# Modified Dirac equation and normalised elimination of the small component: limits and scaling

## Premises

One electron of mass $m$ moves in the potential energy $V$ of a fixed, uniformly charged sphere of radius $R$ and atomic number $Z$. Energies exclude $mc^2$. With Pauli matrices $\boldsymbol\sigma$, the large and small components obey

$$V\psi_L+c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_S=E\psi_L,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\psi_L+(V-2mc^2)\psi_S=E\psi_S .$$

Put $\psi_S=\boldsymbol\sigma\cdot\mathbf p\,\phi/(2mc)$ and expand $\psi_L$ and $\phi$ in the same $n$ linearly independent two-component functions of one angular symmetry. Let $S,T,V,W$ be the matrices of $1$, $p^2/2m$, $V$ and $\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p$. The $n$ highest roots form the diagonal matrix $e$, and their coefficients for $\psi_L$ and $\phi$ form the columns of $A$ and $B$. We take $A$ to be invertible.

## Statements

**1. Reduction.** The modified Dirac equation is

$$\begin{pmatrix}V&T\\T&\dfrac{W}{4m^2c^2}-T\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=\begin{pmatrix}S&0\\0&\dfrac{T}{2mc^2}\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}e.\tag{1}$$

With $B=XA$, normalised elimination gives $LA=\tilde SAe$, where

$$L=V+TX+X^\dagger T+X^\dagger\Big(\frac{W}{4m^2c^2}-T\Big)X,\qquad \tilde S=S+\frac{X^\dagger TX}{2mc^2}.\tag{2}$$

Setting $X=1$ defines the low-order form $L_{\rm lo}=V+T+W/(4m^2c^2)$, with metric $\tilde S_{\rm lo}=S+T/(2mc^2)$.

**2. Scaling.** From here on, lengths are in units of $a=a_0/Z$ and energies in units of $E_Z=Z^2E_h$, with $a_0$ the Bohr radius and $E_h$ the hartree. The level $\varepsilon=E/E_Z$ is fixed by the scaled basis and two numbers,

$$\zeta=Z\alpha,\qquad \rho=R/a,$$

where $\alpha$ is the fine-structure constant. We take $\zeta<1$ and write $\gamma=\sqrt{1-\zeta^2}$. The point-nucleus 1s level is

$$\varepsilon_0=-\frac1{1+\gamma}=\begin{cases}-\frac12-\frac{\zeta^2}{8}-\frac{\zeta^4}{16}+O(\zeta^6),&\zeta\to0,\\[2pt]-1+\gamma+O(\gamma^2),&\zeta\to1.\end{cases}\tag{3}$$

**3. Weak coupling.** In a fixed basis,

$$X=1+\zeta^2D+O(\zeta^4),\qquad D=\tfrac14T^{-1}W-\tfrac12S^{-1}(T+V).$$

The low-order form is correct through order $c^{-2}$. For a nondegenerate level with nonrelativistic vector $y$ and $y^\dagger Sy=1$, its error is

$$\varepsilon_{\rm lo}-\varepsilon=-\zeta^4\,y^\dagger D^\dagger TD\,y+O(\zeta^6).\tag{4}$$

**4. Basis scale.** Take a single s function proportional to $\exp(-\lambda r)$, with mean potential energy $\bar v$. Let $x=\zeta\lambda$, its root-mean-square momentum in units of $mc$. Then

$$X=\frac{2}{1+\sqrt{1+x^2}},\qquad \varepsilon=\bar v+\frac{\lambda^2X}{2},\qquad \varepsilon_{\rm lo}=\bar v+\frac{\lambda^2}{2+x^2/2}.\tag{5}$$

- For $x\ll1$, $X=1-x^2/4+O(x^4)$, and the leading error $\varepsilon_{\rm lo}-\varepsilon$ is $-\zeta^4\lambda^6/32$.
- For $x\gg1$, $X=2/x-2/x^2+O(x^{-3})$. The two leading forms cross at $x=2$, a decay length of $\hbar/(2mc)$.
- For every $\lambda$ and $\rho$, $\varepsilon\ge\varepsilon_0$, with equality at $\rho=0$, $\lambda=1/\gamma$.
- The low-order kinetic term saturates at $2/\zeta^2$, that is $2mc^2$. For $\rho=0$ the attraction $\bar v=-\lambda$ overtakes this value at $\lambda=2/\zeta^2$, and $\varepsilon_{\rm lo}$ is unbounded below.
- For $\rho>0$, $\varepsilon_{\rm lo}\to2/\zeta^2-3/(2\rho)$ as $\lambda\to\infty$. This limit lies below $\varepsilon_0$ if $\rho<\rho_c=3\zeta^2/[2(3-\gamma)]$.

**5. Nuclear radius.** For $\rho\to0$ at fixed $\zeta$, so that $\rho\ll\zeta^2$, the 1s level of the differential equation rises at leading order by

$$\delta\varepsilon=\frac{(2\rho)^{2\gamma}}{(1+\gamma)\,\Gamma(2\gamma)}\;\frac{2-(1+\gamma)q}{2-(1-\gamma)q}.\tag{6}$$

Here $q=Q(1)$, and $Q(s)$ solves

$$Q'=2u-\frac{2Q}{s}+\frac{\zeta^2}{2}uQ^2,\qquad u=\frac{3-s^2}{2},\qquad Q(0)=0.\tag{7}$$

As $\zeta\to0$, (6) becomes $2\rho^2/5$. Its power of $\rho$ can be written

$$\rho^{2\gamma}=\rho^2\exp\eta,\qquad \eta=2(1-\gamma)\ln(1/\rho)\simeq\zeta^2\ln(1/\rho).$$

The relativistic expansion of this factor therefore runs in $\eta$, with a crossover at $\eta=1$.

For $\rho\gg1$,

$$\varepsilon\simeq-\frac{3}{2\rho}+\frac{3}{2\rho^{3/2}}-\frac{3\zeta^2}{32\rho^3}.\tag{8}$$

The crossover to this oscillator regime lies at $\rho\approx1$.

## Numbers for Cs⁵⁴⁺

Take $Z$ = 55 and an assumed radius $R$ = 6 fm. Results that depend on $R$ belong to this model nucleus. The scales are $a$ = 962 fm and $E_Z$ = 82.31 keV, and the parameters are $\zeta$ = 0.4014, $\gamma$ = 0.9159 and $\rho$ = 0.00624. Thus $\rho/\zeta^2$ = 0.0387, and a power series solution of (7) gives $q$ = 0.8140.

| 1s quantity | Value |
|---|---|
| Point nucleus, nonrelativistic | -41.157 keV |
| Point nucleus, through $\zeta^2$ | -42.815 keV |
| Point nucleus, $\varepsilon_0E_Z$ | -42.963 keV |
| Size shift from $2\rho^2/5$ | 1.28 eV |
| Size shift from (6) | 3.39 eV |

The logarithmic parameter is $\eta$ = 0.854. It gives $\exp\eta$ = 2.35, against 1.85 for the truncation $1+\eta$.

For the model nucleus, (5) gives:

| $\lambda$ | $a/\lambda$ (fm) | $X$ | $\varepsilon E_Z$ (keV) | $\varepsilon_{\rm lo}E_Z$ (keV) |
|---|---|---|---|---|
| $1/\gamma$ | 881 | 0.956 | −42.962 | −43.056 |
| $2/\zeta$ | 193 | 0.618 | 222 | 101 |
| $2/\zeta^2$ | 77.5 | 0.329 | 1070 | −139 |
| $1/\rho$ | 6 | 0.0306 | 2.17 × 10⁴ | −9700 |

In the first row the low-order error is −94.3 eV, and its leading term is −113 eV. The error exceeds the size shift (6) in magnitude.

The radius lies below $\rho_ca$ = 112 fm, and the tight-function limit of the low-order energy is −18.8 MeV. By the Rayleigh principle, any basis containing one of the tabulated functions has a lowest low-order root at or below that function's $\varepsilon_{\rm lo}$. Including the function with $\lambda=1/\rho$, which varies on the nuclear scale, therefore forces the $X=1$ spectrum down to −9.70 MeV or lower.

The energy contributions in (5), namely the two kinetic terms and the attraction $-\bar v$, each multiplied by $E_Z$, are plotted against $\lambda$ for $Z$ = 55 and $R$ = 6 fm. The kinetic terms agree for diffuse functions and separate around $\lambda=2/\zeta$, beyond which the full term grows linearly and stays above the attraction, while the low-order term saturates at $2mc^2$. The attraction overtakes the low-order term somewhat below $\lambda=2/\zeta^2$ and levels off only beyond $\lambda=1/\rho$, towards 19.8 MeV, so the gap between these two curves is the depth to which the low-order energy falls.

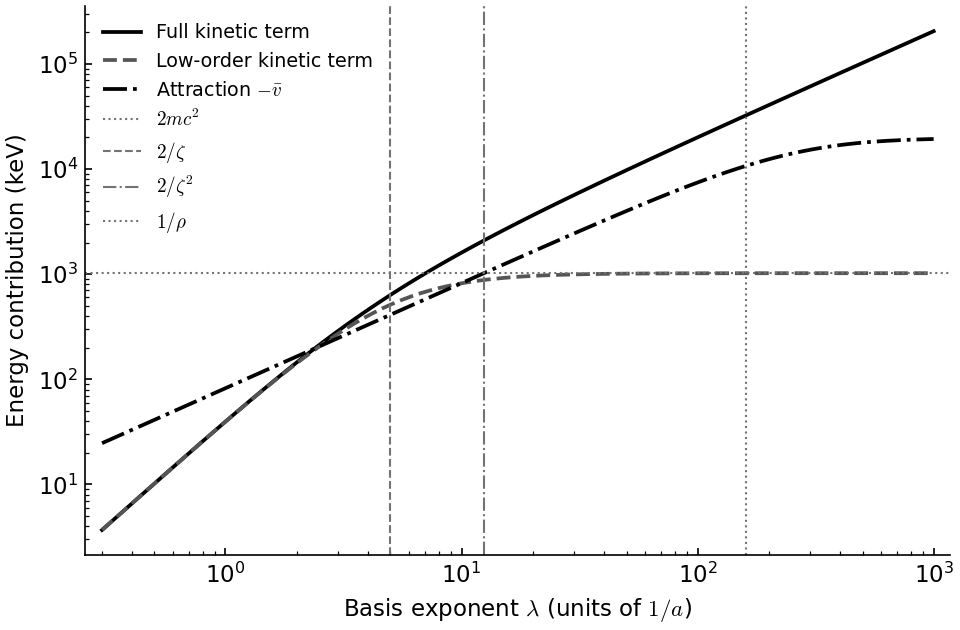

## Proofs

**Reduction.** Since $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$, the first Dirac equation becomes $V\psi_L+T\phi=E\psi_L$. Multiplying the second by $\boldsymbol\sigma\cdot\mathbf p/(2mc)$ and projecting both on the basis gives (1). Inserting $B=XA$ and multiplying from the left by the block row $(1,\;X^\dagger)$ gives (2).

**Scaling.** Both $\hbar^2/(ma^2)$ and the Coulomb energy at distance $a$ equal $E_Z=\zeta^2mc^2$. Hence $\hbar=m=1$ and $c=1/\zeta$ in scaled units. The potential is $v=-1/r$ outside the nucleus and $v=-u(r/\rho)/\rho$ inside.

For s states put $\psi_L=g(r)\chi$ and $\phi=f(r)\chi$, with a constant spinor $\chi$, and let $h=f'$. The Dirac equations become

$$g'=\Big[1+\frac{\zeta^2}{2}(\varepsilon-v)\Big]h,\qquad (r^2h)'=-2r^2(\varepsilon-v)g.\tag{9}$$

Define $k_\pm=2/(1\pm\gamma)$. For $\rho=0$, substitution shows that the nodeless pair $g_0=r^{\gamma-1}\exp(-r)$, $h_0=-k_+g_0$ solves (9) with $\varepsilon=\varepsilon_0$. This proves (3).

**Weak coupling.** The lower row of (1) gives

$$\Delta\equiv X-1=\zeta^2\big(\tfrac14T^{-1}WX-\tfrac12XAeA^{-1}\big).$$

As $\zeta\to0$, $X\to1$, and the upper row gives $AeA^{-1}\to S^{-1}(T+V)$. This yields $D$. From (2),

$$L-L_{\rm lo}=-\Delta^\dagger T\Delta+\tfrac{\zeta^2}{4}(\Delta^\dagger W+W\Delta+\Delta^\dagger W\Delta),$$

$$\tilde S-\tilde S_{\rm lo}=\tfrac{\zeta^2}{2}(\Delta^\dagger T+T\Delta+\Delta^\dagger T\Delta).$$

Both differences are $O(\zeta^4)$. At leading order $(W/4-\varepsilon T/2)y=TDy$, so first-order perturbation theory gives $\varepsilon-\varepsilon_{\rm lo}=(-1+2)\,\zeta^4y^\dagger D^\dagger TDy$, which is (4).

**Basis scale.** The normalised function satisfies $\boldsymbol\sigma\cdot\mathbf p\,\psi=i\lambda\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\psi$. Therefore

$$T=\frac{\lambda^2}{2},\qquad W=\lambda^2\bar v,\qquad \bar v=4\lambda^3\int_0^\infty r^2v\exp(-2\lambda r)\,dr.$$

The rows of (1) read $\varepsilon=\bar v+\lambda^2X/2$ and $1-X=x^2X^2/4$. The positive root, together with $L_{\rm lo}/\tilde S_{\rm lo}$, gives (5), and expansion in $x$ or $1/x$ gives its limits.

Because $v\ge-1/r$, we have $\bar v\ge-\lambda$. The function $-\lambda+\lambda^2X/2$ has derivative $-1+\lambda/\sqrt{1+\zeta^2\lambda^2}$, so its minimum is $\varepsilon_0$, at $\lambda=1/\gamma$. For $\lambda\to\infty$, $\bar v\to v(0)=-3/(2\rho)$. Equating $2/\zeta^2-3/(2\rho)$ to $\varepsilon_0=(\gamma-1)/\zeta^2$ gives $\rho_c$.

**Small nucleus.** Outside the nucleus, (9) implies

$$\big[r^2(g_0h-gh_0)\big]'=-2\,\delta\varepsilon\,r^2\big(gg_0+\tfrac14\zeta^2hh_0\big).$$

Integrate from $\rho$ to infinity. At leading order the integral on the right contains the unperturbed pair and starts at zero, so

$$\delta\varepsilon=\frac{\rho^2(g_0h-gh_0)_{r=\rho}}{2N},\qquad N=\int_0^\infty r^2\big(g_0^2+\tfrac14\zeta^2h_0^2\big)dr=\frac{\Gamma(2\gamma+1)}{4^\gamma(1+\gamma)}.$$

For $r\ll\zeta^2$ the potential dominates both coefficients in (9). Inside the nucleus, $Q=-h/g$ then obeys (7) with $s=r/\rho$. Just outside,

$$g=r^{\gamma-1}+b\,r^{-\gamma-1},\qquad h=-k_+r^{\gamma-1}-k_-b\,r^{-\gamma-1}.$$

Continuity of $h/g$ fixes $b=\rho^{2\gamma}(q-k_+)/(k_--q)$. Then $\delta\varepsilon=(k_+-k_-)b/(2N)$, which is (6). At $\zeta=0$, (7) has the solution $Q=s-s^3/5$, so $q=4/5$ and $\delta\varepsilon=2\rho^2/5$.

**Large nucleus.** The interior potential is $-3/(2\rho)+\omega^2r^2/2$, with $\omega=\rho^{-3/2}$. The oscillator length $\rho^{3/4}$ equals $\rho$ at $\rho=1$. For $\rho\gg1$ the Gaussian ground-state density at the surface is smaller than at the centre by $\exp(-\sqrt\rho)$, so the oscillator determines the power-law terms.

The low-order form adds $\zeta^2(W/4-\varepsilon T/2)$, from which the constant potential cancels. Measured from the well bottom, $\varepsilon=3\omega/2$, $T=3\omega/4$ and $W=15\omega^2/8$. The correction is $-3\zeta^2\omega^2/32$, which completes (8).